CARBON VACANCY IN SiC: PAIRING ENERGY FROM CHARGE-STATE FRACTIONS
Solution key

PROBLEM

The carbon vacancy in SiC (the Z1/2 centre) is modelled with three charge states, 0, −1 and −2. Three n-type samples A, B and C differ in doping and therefore in Fermi energy μ. At T = 600 K each yields the fraction f of its vacancies that are singly charged. E_C is the conduction-band edge. The data were made for this exercise and rounded as readings are.

Sample A: E_C − μ = 0.70 eV, f = 0.094
Sample B: E_C − μ = 0.64 eV, f = 0.172
Sample C: E_C − μ = 0.58 eV, f = 0.125

Standard errors:
• σf = 0.003 for each fraction, rounding included
• σT = 5 K for the temperature, common to the samples
• σE = 5 meV for a common offset of the three Fermi energies

These errors are independent of each other. The spacings between the Fermi energies are taken as free of error, and the quoted Fermi energies are held fixed when T is varied. The assumed degeneracies are g₀ = 1, g₁ = 2 and g₂ = 1 for 0, −1 and −2.

(a) Relate f to the two acceptor levels.
(b) Derive the largest possible f and the Fermi energy at which it occurs.
(c) Infer the levels and the pairing energy.
(d) Test the data against the model.
(e) Carry the errors through.
(f) State what the result implies for the charge states.

SOLUTION

(a) Model [4 marks]

The vacancies are dilute, do not interact and are in equilibrium with the electron reservoir. All state multiplicities are contained in the g's. Let E₁ be the (0/−) level and E₂ the (−/2−) level, both without degeneracy terms. The pairing energy is U = E₂ − E₁. Define W = −U = E₁ − E₂, so that W = |U| when U is negative.

Relative to the neutral state, the statistical weights are

w₀ = g₀
w₁ = g₁ exp[(μ − E₁)/kT]
w₂ = g₂ exp[(2μ − E₁ − E₂)/kT]

and f = w₁/(w₀ + w₁ + w₂). The convenient variable is y = 1/f − 1 = (w₀ + w₂)/w₁. With v = (μ − μB)/kT, where μB is the Fermi energy of sample B,

y = P exp(−v) + Q exp(v),   (1)

P = (g₀/g₁) exp[(E₁ − μB)/kT],   Q = (g₂/g₁) exp[(μB − E₂)/kT].

The unknown levels enter through P and Q, and y is linear in both.

(b) Ceiling and crossing [5 marks]

Completing the square in (1) gives

y = [√(P exp(−v)) − √(Q exp(v))]² + 2√(PQ) ≥ 2√(PQ).

Equality requires P exp(−v) = Q exp(v), which is w₀ = w₂. Hence f never exceeds

F = 1/[1 + 2√(PQ)].   (2)

Since PQ = (g₀g₂/g₁²) exp(W/kT), this is the same as

F = 1/[1 + (2√(g₀g₂)/g₁) exp(W/2kT)].   (3)

The ceiling is reached where the 0 and −2 populations cross, at v = ½ ln(P/Q). In terms of the mean level M = (E₁ + E₂)/2, the crossing lies at

μ× = M + (kT/2) ln(g₀/g₂).

For the assumed g₀ = g₂ it coincides with M.

(c) Inversion [5 marks]

The Fermi energies are equally spaced by δ = 0.060 eV. Let d = δ/kT = 1.160 and s = sinh d. Samples A, B and C then lie at v = −d, 0 and d, so that (1) gives

yB = P + Q,   yC − yA = 2s(Q − P).

With D = (yC − yA)/(2s), the solution is

P = (yB − D)/2,   Q = (yB + D)/2.   (4)

The readings give yA = 9.638, yB = 4.814 and yC = 7.000. Therefore D = −0.917, P = 2.865 and Q = 1.949.

Inverting the definitions of P and Q,

E₁ = μB + kT ln(g₁P/g₀),   E₂ = μB − kT ln(g₁Q/g₂),

W = kT ln[g₁²PQ/(g₀g₂)],   M = μB + (kT/2) ln[g₂P/(g₀Q)].

Numerically:

E_C − E₁ = 0.550 eV
E_C − E₂ = 0.710 eV
E_C − M = 0.630 eV
U = −W = −160.6 meV
F = 0.175

The (−/2−) level lies below the (0/−) level, so U is negative.

(d) Consistency of the data [3 marks]

The inversion used yB and the difference yC − yA. The sum of the outer values remains as a test. Equation (1) requires

S = yA + yC − 2yB cosh d = 0,

whatever the levels and degeneracies are. To first order, a fraction error σf becomes σf/f² in y; call the results σA, σB and σC. A temperature error changes d by −d σT/T. Hence

σS² = σA² + σC² + (2 cosh d · σB)² + (2yB d s σT/T)².

The data give S = −0.23 with σS = 0.54. The deviation is smaller than one standard error, so the three readings agree with the model at this level.

(e) Errors in the inferred parameters [8 marks]

All errors are carried to first order. Write X = ln(PQ), Y = ln(P/Q), Δ = yC − yA and

A = ½(1/P + 1/Q),   G = ½(1/Q − 1/P),   κ = d coth d.

At fixed readings, D changes with temperature through s. Because d is proportional to 1/T, dD = Dκ dT/T. Differentiating (4) and collecting terms gives

dX = A dyB + (G/2s) dΔ + GDκ dT/T,   (5)
dY = −G dyB − (A/2s) dΔ − ADκ dT/T.   (6)

The variance of Δ is σA² + σC², and Δ is independent of yB. The parameters follow from

dW = kT dX + W dT/T,   (7)
dM = dμB + (kT/2) dY + (M − μB) dT/T.   (8)

The common offset enters M through dμB and drops out of W, which depends on differences of Fermi energy.

Pairing energy. Combining (5) and (7),

σW² = (kT)²[A²σB² + (G/2s)²(σA² + σC²)] + (W/T + kGDκ)² σT².

The fractions contribute 2.3 meV and the temperature 1.3 meV. Together σW = 2.7 meV.

Mean level. Combining (6) and (8),

σM² = σE² + (kT/2)²[G²σB² + (A/2s)²(σA² + σC²)] + [(M − μB)/T − kADκ/2]² σT².

The fractions contribute 1.5 meV, the temperature 0.2 meV and the offset 5 meV. The offset is the largest term, and σM = 5.2 meV.

Separate levels. The levels are E₁ = M + W/2 and E₂ = M − W/2. Since M and W depend on the same readings and the same temperature, the coefficients of each independent error must be added with their signs before they are squared:

dE₁ = dM + dW/2,   dE₂ = dM − dW/2.

This yields σ(E₁) = 5.3 meV and σ(E₂) = 5.5 meV.

Ceiling. Since 2√(PQ) = 2 exp(X/2), equation (2) gives dF = −½F(1 − F) dX. With σX² obtained from (5),

σF = ½F(1 − F)σX = 0.0033.

Results under the assumed degeneracies:

U = −(160.6 ± 2.7) meV
E_C − M = (0.630 ± 0.005) eV
E_C − E₁ = (0.550 ± 0.005) eV
E_C − E₂ = (0.710 ± 0.005) eV
F = 0.175 ± 0.003

(f) Consequences [5 marks]

What the degeneracies decide. P and Q come from the readings without any g. The ceiling F and the crossing energy μ× are therefore independent of the assumed degeneracies. The pairing energy is not: it contains the term kT ln[g₁²/(g₀g₂)], here 71.7 meV. This is more than ten times σW. Setting all three degeneracies to 1 would give W = 88.9 meV from the same data. The sign of U is unchanged by that choice, because PQ exceeds 1.

Which state dominates. The weights satisfy w₁²/(w₀w₂) = 1/(PQ). The inferred value PQ = 5.58 is larger than 1, so w₁ is smaller than √(w₀w₂), which cannot exceed the larger of w₀ and w₂. At 600 K the singly charged state is thus not the most abundant one at any Fermi energy. At the crossing, the 0 and −2 states each hold a fraction (1 − F)/2 = 0.413, compared with F = 0.175 for −1.

A negative U alone does not ensure this. The condition PQ > 1 reads W > kT ln[g₁²/(g₀g₂)], which the inferred W fulfils.

Which charge state dominates at each Fermi energy? The plot shows the three fractions at T = 600 K, calculated with the inferred P and Q, together with the readings of f from samples A, B and C. The 0 and −2 curves cross at E_C − μ = 0.630 eV, where the −1 curve reaches its ceiling F, still well below both.

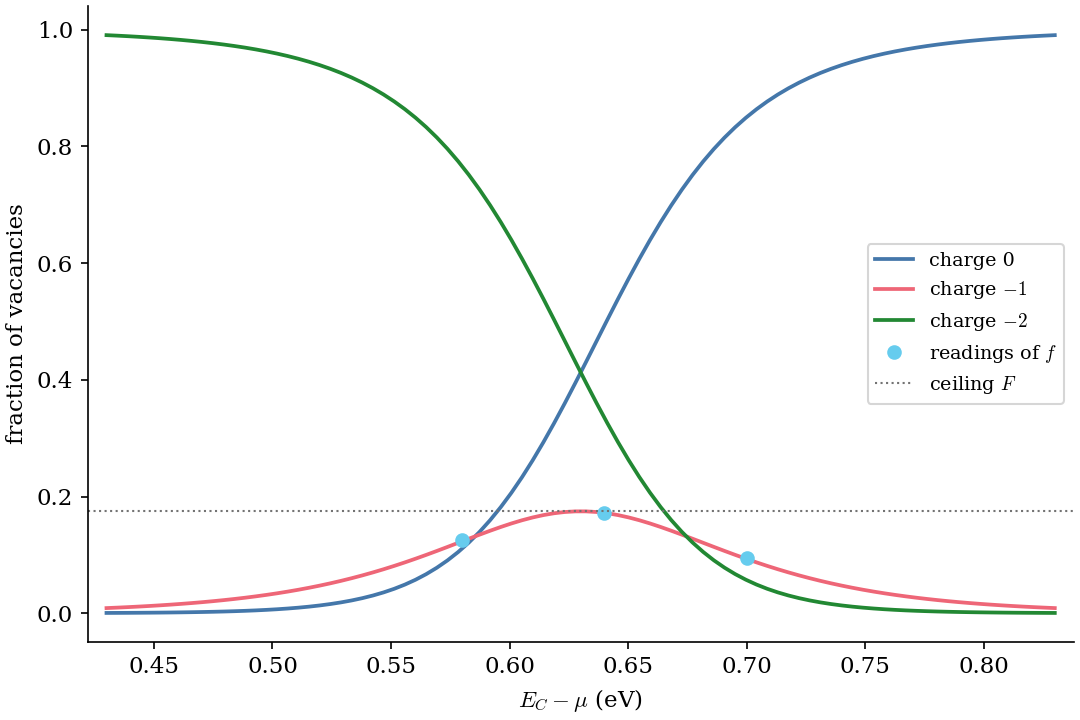

Effect of temperature. Hold W and the degeneracies fixed. Differentiating (3) gives

dF/dT = F(1 − F) W/(2kT²),

which is positive for W > 0. Heating therefore raises the ceiling on the singly charged fraction. At 300 K the same parameters give F = 0.043 ± 0.002, where the error follows from σF = F(1 − F)σW/(2kT) evaluated at 300 K. The ceiling at 600 K is higher by a factor of 4.1.